# Bitline signal of charge-sharing majority in DRAM

Open an odd number $N$ of DRAM cells together on one bitline that was precharged to half the supply voltage. If $k$ of the cells store the supply voltage $V_{DD}$ and the others store 0, the bitline shifts by

$$\Delta V=\frac{(2k-N)\,C\,V_{DD}}{2\,(C_b+NC)} ,$$

where $C$ is the capacitance of one cell and $C_b$ that of the bitline. The sign of the shift is the majority of the stored bits. This page derives the formula from charge conservation, follows the bitline in time, and finds how much error in the precharge, the stored levels and the capacitances the majority tolerates.

## Premises and conventions

All voltages are measured from ground. A stored 1 is the voltage $V_{DD}$ on the storage electrode of a cell, and a stored 0 is the voltage 0. The number of ones among the $N$ opened cells is $k$, so $N-k$ cells store 0. We write $m=(N-1)/2$, which is an integer with $m\ge 0$ because $N$ is odd. A majority of ones then means $k\ge m+1$, and a majority of zeros means $k\le m$.

The derivation uses these premises:

1. **Linear capacitors.** Each cell has the same voltage-independent capacitance $C$ between its storage electrode and a common plate. The plate stays at a constant voltage $V_p$.
2. **Fixed surroundings.** The bitline has a voltage-independent capacitance $C_b$ to conductors whose voltages are the same before and after sharing. The input capacitance of the sense amplifier is included in $C_b$.
3. **Isolation.** After precharge, the bitline is disconnected from the precharge supply. No charge leaks away during sharing, and the switching wordlines inject no net charge.
4. **Complete connection.** The access transistors of all $N$ cells conduct until the storage electrodes and the bitline have one common voltage.
5. **Late sensing.** The sense amplifier stays inactive until sharing is over. It then compares the bitline with a reference at the precharge voltage.

The bitline signal $\Delta V$ is the bitline voltage after sharing minus the precharge voltage. A positive signal means that the bitline has risen.

## Charge before and after sharing

Consider the conductor system made of the bitline and the $N$ storage electrodes. Before the wordlines rise, its parts are separate. Afterwards they are joined through the access transistors. By premise 3 no charge enters or leaves the system, so its total charge is the same at both times.

A storage electrode at voltage $V_i$ carries the charge $C(V_i-V_p)$. The bitline at voltage $V_b$ carries $C_bV_b-Q_0$, where the constant $Q_0$ collects the contributions of the surrounding conductors. If these have capacitances $C_{bj}$ to the bitline and voltages $V_j$, then

$$\sum_j C_{bj}(V_b-V_j)=C_bV_b-Q_0,\qquad C_b=\sum_j C_{bj},\qquad Q_0=\sum_j C_{bj}V_j .$$

Before sharing, the bitline is at $V_{DD}/2$, $k$ cells are at $V_{DD}$ and $N-k$ cells are at 0. The total charge is

$$Q_{\text{before}}=C_b\frac{V_{DD}}{2}-Q_0+kC(V_{DD}-V_p)+(N-k)C(0-V_p).$$

The plate terms add up to $-NCV_p$, whatever the value of $k$. Hence

$$Q_{\text{before}}=C_b\frac{V_{DD}}{2}+kCV_{DD}-Q_0-NCV_p .$$

After sharing, premise 4 gives every part the same voltage $V_f$:

$$Q_{\text{after}}=(C_b+NC)V_f-Q_0-NCV_p .$$

Setting the two charges equal removes $Q_0$ and $NCV_p$. The plate voltage therefore has no influence on the result. What remains is

$$(C_b+NC)V_f=C_b\frac{V_{DD}}{2}+kCV_{DD},$$

$$V_f=\frac{C_bV_{DD}/2+kCV_{DD}}{C_b+NC}.$$

The final voltage is an average of the initial voltages, weighted by the capacitances.

## From the final voltage to the signal

Subtract the precharge voltage and bring both terms to the common denominator:

$$\Delta V=V_f-\frac{V_{DD}}{2}
=\frac{C_bV_{DD}+2kCV_{DD}-(C_b+NC)V_{DD}}{2(C_b+NC)} .$$

The two terms with $C_b$ in the numerator cancel. The terms with $C$ combine to $(2k-N)CV_{DD}$, which gives

$$\boxed{\Delta V=\frac{(2k-N)\,C\,V_{DD}}{2(C_b+NC)}}$$

The cancellation has a direct meaning. The bitline starts at the reference voltage, so it contributes nothing to the numerator. It contributes to the denominator, where it dilutes the signal.

The same result can be read as a vote. Give cell $i$ the value $s_i=+1$ if it stores 1 and $s_i=-1$ if it stores 0. The sum of these values is $k-(N-k)=2k-N$, so

$$\Delta V=\frac{CV_{DD}}{2(C_b+NC)}\sum_{i=1}^{N}s_i .$$

Each cell pulls the bitline up or down by the same amount, and the signal is the sum of the pulls.

## Why the sign is the majority

The factor $CV_{DD}/[2(C_b+NC)]$ is positive, so $\Delta V$ has the sign of $2k-N=2(k-m)-1$.

- For $k\ge m+1$, this integer is at least $+1$. The bitline rises.
- For $k\le m$, it is at most $-1$. The bitline falls.

A tie is impossible because $N$ is odd. For even $N$, the case $k=N/2$ would give $\Delta V=0$ and leave the comparison undecided.

Inverting every stored bit replaces $k$ by $N-k$ and therefore $2k-N$ by $-(2k-N)$. The signal changes sign and keeps its magnitude. Results for a majority of ones thus carry over to a majority of zeros.

Suppose the sense amplifier now drives the bitline to $V_{DD}$ for a positive signal and to 0 for a negative one, while all $N$ wordlines remain open. Every opened cell is then charged to the bitline voltage. The majority value is stored in all $N$ cells, and the original pattern has been overwritten.

## The weakest signal

The smallest magnitude of $2k-N$ is 1. It occurs for the two closest votes, $k=m$ and $k=m+1$. The weakest signal has the magnitude

$$S_N=\frac{CV_{DD}}{2(C_b+NC)} .$$

Setting $N=1$ gives the signal of an ordinary one-cell read, $S_1=CV_{DD}/[2(C_b+C)]$. The ratio is

$$\frac{S_N}{S_1}=\frac{C_b+C}{C_b+NC}.$$

It is less than 1 for $N>1$. In a close vote, all but one of the pulls cancel, while every opened cell still adds its capacitance to the node. A unanimous vote behaves differently. Its magnitude is $NS_N=NCV_{DD}/[2(C_b+NC)]$, which grows with $N$ and tends to $V_{DD}/2$.

Let the sense amplifier decide correctly when the magnitude of the signal exceeds a threshold $V_s>0$. The closest vote meets this requirement if $CV_{DD}/2>V_s(C_b+NC)$. Division by $V_sC$ and rearrangement give a bound on the number of rows:

$$N<\frac{V_{DD}/2}{V_s}-\frac{C_b}{C}.$$

## How the bitline gets there

Charge conservation fixes the end point. To follow the path, add one premise for this section: all access transistors turn on at $t=0$, and each acts as the same constant resistance $R$. The bitline itself has one voltage $V_b(t)$ along its length.

The current into cell $i$ is $(V_b-v_i)/R$, where $v_i$ is the voltage of its storage electrode. The current into the bitline is the sum of the opposite currents:

$$C\frac{dv_i}{dt}=\frac{V_b-v_i}{R},\qquad
C_b\frac{dV_b}{dt}=\sum_{i=1}^{N}\frac{v_i-V_b}{R}.$$

Introduce the mean cell voltage $u=\frac1N\sum_i v_i$. Averaging the cell equations and rewriting the sum in the bitline equation gives

$$\frac{du}{dt}=-\frac{u-V_b}{RC},\qquad \frac{dV_b}{dt}=\frac{N(u-V_b)}{RC_b}.$$

Subtract the second equation from the first. The difference $D=u-V_b$ obeys

$$\frac{dD}{dt}=-\left(\frac{1}{RC}+\frac{N}{RC_b}\right)D=-\frac{D}{\tau},\qquad
\tau=\frac{RC\,C_b}{C_b+NC}.$$

Its solution is $D(t)=D_0e^{-t/\tau}$. The initial mean is $kV_{DD}/N$, so

$$D_0=\frac{kV_{DD}}{N}-\frac{V_{DD}}{2}=\frac{2k-N}{2}\,\frac{V_{DD}}{N}.$$

Insert $D(t)$ into the bitline equation and integrate from 0 to $t$:

$$V_b(t)-\frac{V_{DD}}{2}=\frac{N\tau}{RC_b}D_0\left(1-e^{-t/\tau}\right)
=\frac{NC}{C_b+NC}D_0\left(1-e^{-t/\tau}\right)=\Delta V\left(1-e^{-t/\tau}\right).$$

The bitline moves steadily towards its final value. The factor in parentheses is positive for every $t>0$, so the bitline has the sign of the majority from the start.

The cells take longer to agree with each other. Subtracting the equations of cells $i$ and $j$ removes $V_b$:

$$\frac{d(v_i-v_j)}{dt}=-\frac{v_i-v_j}{RC}.$$

The difference between a cell that stored 1 and a cell that stored 0 is therefore $V_{DD}e^{-t/RC}$. Since $\tau<RC$, the bitline signal settles faster than this difference. Both $D$ and all cell differences tend to zero, so the resistive model reaches the common voltage of premise 4.

## What the majority tolerates

Each of the following subsections relaxes one premise of the static derivation and keeps the others.

### A precharge voltage away from half supply

Let the bitline and the reference both start at $V_0$ instead of $V_{DD}/2$. The charge balance gives

$$\Delta V=\frac{C_bV_0+kCV_{DD}}{C_b+NC}-V_0=\frac{C\,(kV_{DD}-NV_0)}{C_b+NC}.$$

The decision is correct for every $k$ if the signal is negative at $k=m$ and positive at $k=m+1$. These two conditions read

$$\frac{m}{N}V_{DD}<V_0<\frac{m+1}{N}V_{DD}.$$

Since $m+(m+1)=N$, the centre of this interval is $V_{DD}/2$. Its full width is $V_{DD}/N$. Half supply is thus the precharge voltage with equal room on both sides. For five rows, the interval runs from $\frac{2}{5}V_{DD}$ to $\frac{3}{5}V_{DD}$.

### Ones that have lost voltage

Let each stored 1 have decayed to $(1-\lambda)V_{DD}$ before the rows are opened, with $0\le\lambda<1$, while the zeros remain at 0. The charge balance now gives

$$\Delta V=\frac{CV_{DD}\,[\,2k(1-\lambda)-N\,]}{2(C_b+NC)}.$$

A majority of zeros remains safe, because the loss makes a negative signal no less negative. For a majority of ones, the smallest signal occurs at $k=m+1$. With $2(m+1)=N+1$ it is

$$\Delta V_\lambda=\frac{CV_{DD}\,[\,1-(N+1)\lambda\,]}{2(C_b+NC)}.$$

The sign is correct if $\lambda<1/(N+1)$. A one-cell read tolerates a loss of up to one half of $V_{DD}$ by this criterion, and a five-row majority up to one sixth.

### Unequal cell capacitances

Let cell $i$ have capacitance $C_i$. Write $A$ for the summed capacitance of the cells storing 1 and $B$ for that of the cells storing 0. Measured from $V_{DD}/2$, the initial voltages are $+V_{DD}/2$ on $A$, $-V_{DD}/2$ on $B$ and 0 on the bitline. Their weighted average is the signal:

$$\Delta V=\frac{V_{DD}}{2}\,\frac{A-B}{C_b+A+B}.$$

The vote is now weighted by capacitance. To find its worst case, differentiate:

$$\frac{\partial}{\partial A}\frac{A-B}{C_b+A+B}=\frac{2(C_b/2+B)}{(C_b+A+B)^2}>0,\qquad
\frac{\partial}{\partial B}\frac{A-B}{C_b+A+B}=-\frac{2(C_b/2+A)}{(C_b+A+B)^2}<0.$$

The signal increases with $A$ and decreases with $B$. Let all capacitances lie between $(1-\delta)C$ and $(1+\delta)C$, with $0\le\delta<1$. For a majority of ones, the lowest signal has the smallest possible $A$ and the largest possible $B$. This means $m+1$ ones on the smallest cells and $m$ zeros on the largest:

$$A=(m+1)(1-\delta)C,\qquad B=m(1+\delta)C.$$

Then $A-B=(1-N\delta)C$ and $A+B=(N-\delta)C$, so the worst-case signal is

$$\Delta V_\delta=\frac{CV_{DD}\,(1-N\delta)}{2\,[\,C_b+(N-\delta)C\,]}.$$

The sign is correct for every such set of cells exactly when $\delta<1/N$. Inverting all bits exchanges $A$ and $B$, so a majority of zeros leads to the same condition.

## Numerical illustration: five rows on one bitline

Take a model bitline with five opened cells, so $N=5$. The assumed parameters are a supply of 1.1 V, a cell capacitance of 15 fF and a bitline capacitance of 90 fF. The weakest signal $S_5$ equals 50 mV. The other signals are this value multiplied by $2k-5$:

| Ones $k$ | $2k-5$ | Signal (mV) | Final bitline voltage (V) | Majority |
|---|---|---|---|---|
| 0 | −5 | −250 | 0.300 | 0 |
| 1 | −3 | −150 | 0.400 | 0 |
| 2 | −1 | −50 | 0.500 | 0 |
| 3 | +1 | 50 | 0.600 | 1 |
| 4 | +3 | 150 | 0.700 | 1 |
| 5 | +5 | 250 | 0.800 | 1 |

A one-cell read on the same bitline gives 78.6 mV. The closest five-row vote therefore has 0.636 times the signal of a one-cell read.

**Sensing.** Assume a sense threshold of 20 mV. The bound on the number of rows is then $N<$ 21.5, which five equal cells satisfy.

**Tolerances.** The precharge voltage may deviate from half supply by less than 110 mV before the sign of a close vote is lost. For an assumed voltage loss $\lambda=$ 0.05 of the stored ones, the weakest signal of a majority of ones is 35 mV. For an assumed capacitance spread $\delta=$ 0.08 and no voltage loss, the worst case is 30.2 mV. Each of these two signals exceeds the threshold when its error acts alone.

**Timing.** With an assumed access resistance of 10000 Ω, the bitline time constant is $\tau=$ 81.8 ps, while the differences between cells decay with $RC=$ 150 ps. Consider equal cells, three ones and an assumed sharing time of 0.5 ns. The bitline signal has then reached 49.9 mV. A cell that stored 1 and a cell that stored 0 still differ by 39.2 mV.

For the pattern 1, 0, 1, 1, 0, the bitline thus rises towards 0.600 V. The signal is positive, and the sense amplifier returns the majority value 1.

The bitline levels off above half supply while the cells that stored 1 and those that stored 0 are still approaching each other. The curves show these three voltages during sharing for this pattern, with equal cells and $V_{DD}=$ 1.1 V, $C=$ 15 fF, $C_b=$ 90 fF and $R=$ 10000 Ω.

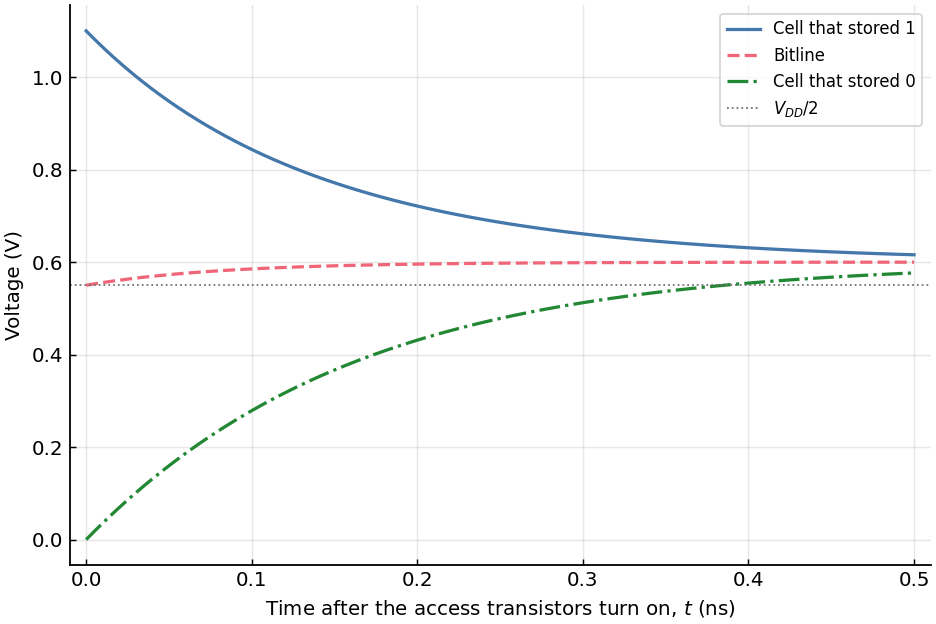

